# Why an unbalanced set of sixty-degree dislocations tilts the layer

Dear colleague,

A sixty-degree misfit dislocation carries a Burgers component normal to the interface as well as the in-plane component that relieves misfit. The in-plane components add up. The normal components add up or cancel according to their signs, and what survives is a tilt of the layer. With relieved strain $\delta$ and net sign fraction $m$, the tilt is

$$\theta=\sqrt2\,m\,\delta .$$

Here is the derivation, from the premises to a number for your Si$_{1-x}$Ge$_x$ layer.

## Premises and conventions

**Geometry.** Layer and substrate have the diamond structure with cubic lattice parameter $a$. The interface and the free surface are flat and parallel to (001). I use the right-handed unit vectors

$$\hat x=\tfrac{1}{\sqrt2}[110],\qquad \hat y=\tfrac{1}{\sqrt2}[\bar110],\qquad \hat z=[001],$$

with $z=0$ at the interface and $z>0$ in the layer.

**Reference state.** Before any dislocation is present the layer is coherent: its in-plane lattice periods equal those of the substrate, and its (001) planes are parallel to the substrate's. All displacements $u_i$ are counted from this state.

**Dislocations.** One array of straight lines lies in the interface, parallel to $\hat y$. A cell of length $L$ along $x$ contains $N$ lines, at spacings that need not be equal, and the cell repeats periodically. The fields do not depend on $y$. Each Burgers vector has the form $\tfrac a2\langle110\rangle$ and makes an angle with cosine $\pm\tfrac12$ with the line, which defines the sixty-degree type. Each line relieves misfit.

**Elasticity.** Distortions are small, so I keep first order in them. Burgers components are taken from the undistorted cubic cell. Layer and substrate may have different elastic constants.

**Sign of the Burgers vector.** Let $\beta_{ij}=\partial u_i/\partial x_j$ be the elastic distortion measured from the coherent state. It is single-valued, although $u_i$ is not. Take a closed circuit that runs along $+x$ in the layer and returns along $-x$ in the substrate. The Burgers vector is the closure integral

$$b_i=\oint\beta_{ij}\,dx_j ,$$

with summation over $j$. For several enclosed lines the integral gives the sum of their Burgers vectors.

## Step 1: what the dislocations do to the mean distortion

Choose a rectangle whose upper side lies at height $h$ in the layer, whose lower side lies at depth $h'$ in the substrate, and whose vertical sides stand at $x=0$ and $x=L$, between dislocations. Its four sides contribute

$$\sum_{n=1}^{N}b_i^{(n)}=\int_0^L\beta_{ix}(x,h)\,dx-\int_{-h'}^{h}\beta_{iz}(L,z)\,dz-\int_0^L\beta_{ix}(x,-h')\,dx+\int_{-h'}^{h}\beta_{iz}(0,z)\,dz .$$

Periodicity gives $\beta_{iz}(L,z)=\beta_{iz}(0,z)$, so the two vertical sides cancel. Write $\langle\cdot\rangle$ for the average over one cell at fixed height. Then

$$\langle\beta_{ix}\rangle_{\rm layer}-\langle\beta_{ix}\rangle_{\rm sub}=\frac1L\sum_{n=1}^{N}b_i^{(n)} .\tag{1}$$

The heights $h$ and $h'$ have dropped out. A rectangle drawn entirely inside the layer encloses no line, and the same argument then shows that $\langle\beta_{ix}\rangle$ has one value throughout the layer. We may therefore speak of *the* mean strain and *the* mean tilt.

## Step 2: reading the components

**Component $i=x$.** A row of atoms of length $L$ along $x$ lengthens by $L\langle\beta_{xx}\rangle$. The difference between layer and substrate is the relieved strain:

$$\delta=\langle\beta_{xx}\rangle_{\rm layer}-\langle\beta_{xx}\rangle_{\rm sub}=\frac1L\sum_n b_x^{(n)} .\tag{2}$$

In a layer compressed by its substrate, relief means that the layer expands relative to the substrate. Hence $\delta>0$, and each relieving line has $b_x>0$.

**Component $i=z$.** A (001) plane that was level in the coherent state rises by $L\langle\beta_{zx}\rangle$ over one cell. Its mean slope is $\langle\beta_{zx}\rangle$, which to first order is its angle. The tilt of the layer planes relative to the substrate planes is

$$\theta=\langle\beta_{zx}\rangle_{\rm layer}-\langle\beta_{zx}\rangle_{\rm sub}=\frac1L\sum_n b_z^{(n)} .\tag{3}$$

A positive $\theta$ means that the layer planes rise towards $+x$.

**Component $i=y$.** The screw parts $b_y$ enter the average of $\beta_{yx}$, an in-plane quantity. They appear in neither (2) nor (3).

## Step 3: the tilt is a rotation of the lattice

A slope of the (001) planes could come from a shear, with the [001] rows left upright. Mechanical equilibrium excludes this on average.

With no dependence on $y$ and no body force, the $x$ component of equilibrium reads

$$\frac{\partial\sigma_{xx}}{\partial x}+\frac{\partial\sigma_{xz}}{\partial z}=0 .$$

Average over a cell. The first term vanishes by periodicity, so $\langle\sigma_{xz}\rangle$ does not depend on $z$. Tractions are continuous across the interface, so this constant is shared by layer and substrate. At the free surface $\sigma_{xz}=0$, hence $\langle\sigma_{xz}\rangle=0$ everywhere.

Next we need the strain. In the cube axes, Hooke's law for a cubic crystal is

$$\sigma=C_{12}\,{\rm tr}(\varepsilon)\,\mathbf 1+2C_{44}\,\varepsilon+(C_{11}-C_{12}-2C_{44})\,{\rm diag}(\varepsilon_{11},\varepsilon_{22},\varepsilon_{33}) .$$

Our axes follow from the cube axes by a rotation about [001], which mixes the first two directions and leaves the third alone. Such a rotation creates no $xz$ element from a diagonal matrix. The first and last terms therefore drop out of the $xz$ component, and

$$\sigma_{xz}=2C_{44}\,\varepsilon_{xz} .$$

With $C_{44}>0$ it follows that $\langle\varepsilon_{xz}\rangle=0$, that is,

$$\langle\beta_{xz}\rangle=-\langle\beta_{zx}\rangle .$$

The $xz$ part of the mean distortion is antisymmetric, which is a rotation about an axis parallel to $\hat y$. The [001] rows turn through the same angle as the (001) planes, and $\theta$ is a lattice rotation about the dislocation lines.

## Step 4: the allowed Burgers vectors

The family $\tfrac a2\langle110\rangle$ has twelve signed members, each of length $b=a/\sqrt2$. Two are parallel or antiparallel to $\hat y$ and are pure screws. Two are parallel or antiparallel to $\hat x$ and are pure edges. The remaining eight have $b_y=\pm b/2$ and are of the sixty-degree type. Half of these have $b_x>0$. Projection on the three axes gives:

| Burgers vector | $b_x$ | $b_y$ | $b_z$ | glide plane |
|---|---|---|---|---|
| $\tfrac a2[101]$ | $+a/(2\sqrt2)$ | $-a/(2\sqrt2)$ | $+a/2$ | $(11\bar1)$ |
| $\tfrac a2[011]$ | $+a/(2\sqrt2)$ | $+a/(2\sqrt2)$ | $+a/2$ | $(11\bar1)$ |
| $\tfrac a2[10\bar1]$ | $+a/(2\sqrt2)$ | $-a/(2\sqrt2)$ | $-a/2$ | $(111)$ |
| $\tfrac a2[01\bar1]$ | $+a/(2\sqrt2)$ | $+a/(2\sqrt2)$ | $-a/2$ | $(111)$ |

The glide plane contains both the line direction $[\bar110]$ and the Burgers vector, which fixes the last column.

The table yields two facts. First, each of the four vectors relieves the same amount of misfit, $b_x=b/2$, while

$$b_z=\pm\sqrt2\,b_x .\tag{4}$$

Second, the sign of $b_z$ goes with the glide plane. Among relieving lines parallel to $\hat y$, an imbalance of signs is an imbalance between the two inclined glide planes.

The sign of $b_z$ has a meaning here because the circuit sense has been fixed. Reversing that sense would reverse $b_x$ and $b_z$ together, and their relative sign would stay as it is. That relative sign is what you should count if your micrographs were indexed with another convention.

## Step 5: the sum over the population

Let $N_+$ lines have $b_z>0$ and $N_-$ lines have $b_z<0$, with $N_++N_-=N$. The net fraction is

$$m=\frac{N_+-N_-}{N_++N_-} .$$

Equation (2) becomes

$$\delta=\frac{N}{L}\,\frac{b}{2},\qquad\text{so}\qquad \frac NL=\frac{2\delta}{b} .\tag{5}$$

Equation (3), with $|b_z|=a/2=b/\sqrt2$, becomes

$$\theta=\frac{N_+-N_-}{L}\,\frac{b}{\sqrt2}=m\,\frac NL\,\frac{b}{\sqrt2} .$$

Inserting (5) gives

$$\theta=m\,\frac{2\delta}{b}\,\frac{b}{\sqrt2}=\sqrt2\,m\,\delta .\tag{6}$$

This is the stated result. The lattice parameter, the elastic constants and the layer thickness have cancelled. The order of the signs along the interface does not matter either, since sums alone enter.

Three consequences follow.

- **Equal populations.** If $N_+=N_-$, then $m=0$ and the mean tilt is zero, however large $\delta$ may be.
- **Upper bound.** Since $|m|\le1$, the tilt obeys $|\theta|\le\sqrt2\,\delta$, with equality when all lines share one sign.
- **Inversion.** If you measure $\theta$ and $\delta$ for this array, then $m=\theta/(\sqrt2\,\delta)$, and the fraction of lines with $b_z>0$ is $N_+/N=(1+m)/2$.

Please keep $m$ apart from the majority fraction $N_+/N$. The minority lines cancel an equal number of majority lines, and the excess alone tilts the layer.

## A check with an explicit elastic field

The circuit argument never used the shape of the field around a line. We can test it on a known one. In an infinite isotropic medium with Poisson ratio $\nu$, a line at the origin with Burgers component $b_z$ alone has, for $z\neq0$ and up to a constant on each side,

$$u_z=\frac{b_z}{2\pi}\left[\arctan\frac xz+\frac{xz}{2(1-\nu)(x^2+z^2)}\right].$$

At fixed $z>0$, let $x$ run from $-\infty$ to $+\infty$. The arctangent grows by $\pi$, and the second term vanishes at both ends. The total rise is $b_z/2$. At fixed $z<0$ the arctangent falls by $\pi$, and the total rise is $-b_z/2$.

Now place such lines at a regular spacing $p$. The slope $\partial u_z/\partial x$ of one line decays as $1/x^2$, so the sum over all lines converges absolutely. The average of this sum over one period equals the integral of the single-line slope over the whole axis, divided by $p$. The mean slope is thus $+b_z/(2p)$ above the row and $-b_z/(2p)$ below it. The difference is $b_z/p$, as (3) demands, and $\nu$ has disappeared.

A free surface adds a correction field with single-valued displacements. Its closure integral is zero, so it leaves the difference between the two mean slopes unchanged.

## Your layer: a split of sixty to forty

Take Si$_{1-x}$Ge$_x$ with $x=$ 0.1 on a silicon (001) substrate, and 60 lines with $b_z>0$ for every 40 with $b_z<0$. The net fraction is

$$m=\frac{N_+-N_-}{N_++N_-}=\;$$ 0.2.

The relieved strain has to come from a model. I assume that the misfit is proportional to $x$, with an assumed value of 0.04 at $x=1$ and the larger free lattice parameter in the layer. This gives a misfit of 0.4 %. I further assume that the array has relieved a fraction 0.5 of it along $x$, so that $\delta$ is 0.2 %.

Equation (6) then gives a tilt of 0.566 mrad, or 0.0324°, about the dislocation lines.

For the line count I assume a lattice parameter of 0.54 nm. Equation (5) gives a mean spacing $L/N=b/(2\delta)$ of 95.5 nm. A cell with 100 lines is 9.55 µm long. Adding its Burgers vectors one by one, with each sign shared equally between its two table entries, gives a normal component of 5.40 nm. Divided by the cell length, this is again 0.566 mrad.

If all lines of this model layer had the same sign, the tilt would be 0.162°. With equal numbers of both signs, the same relieved strain would leave the layer with zero mean tilt.

The tilt $\theta$ from equation (6) is plotted against the relieved strain $\delta$, with the net fraction $m$ held fixed along each line. The lines fan out from the origin, between zero tilt for equal numbers of both signs and the upper bound for a single sign. The vertical line marks the relieved strain of your model layer, 0.2 %, where the split of sixty to forty gives only 20 % of the largest possible tilt.

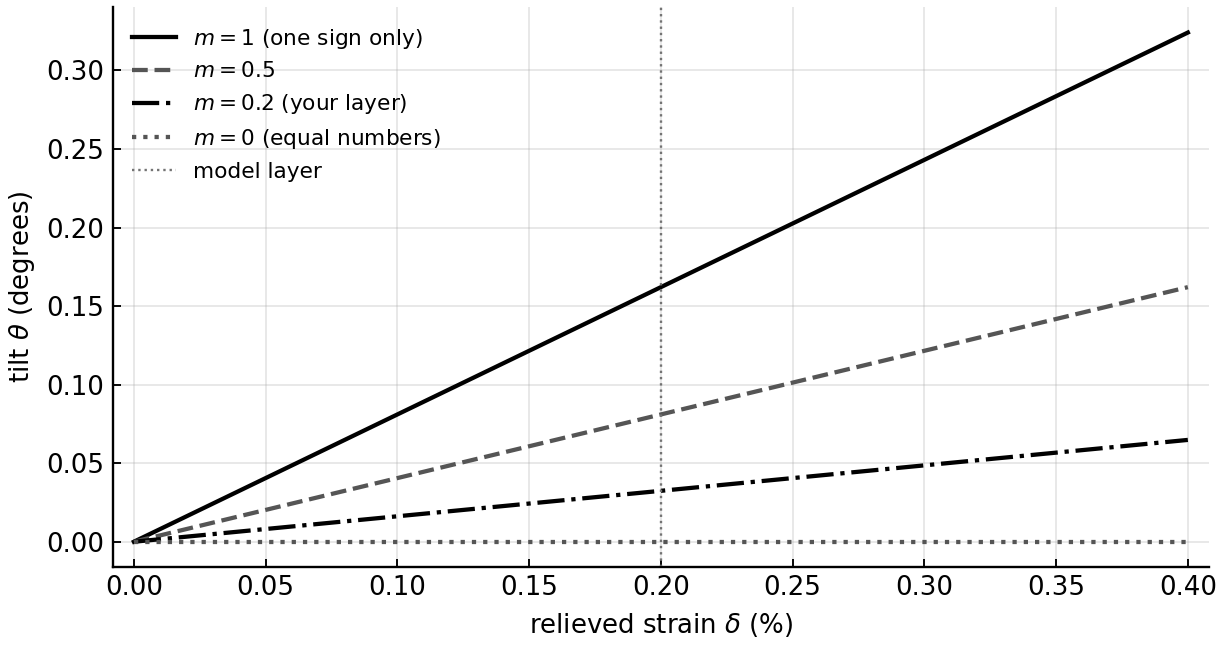

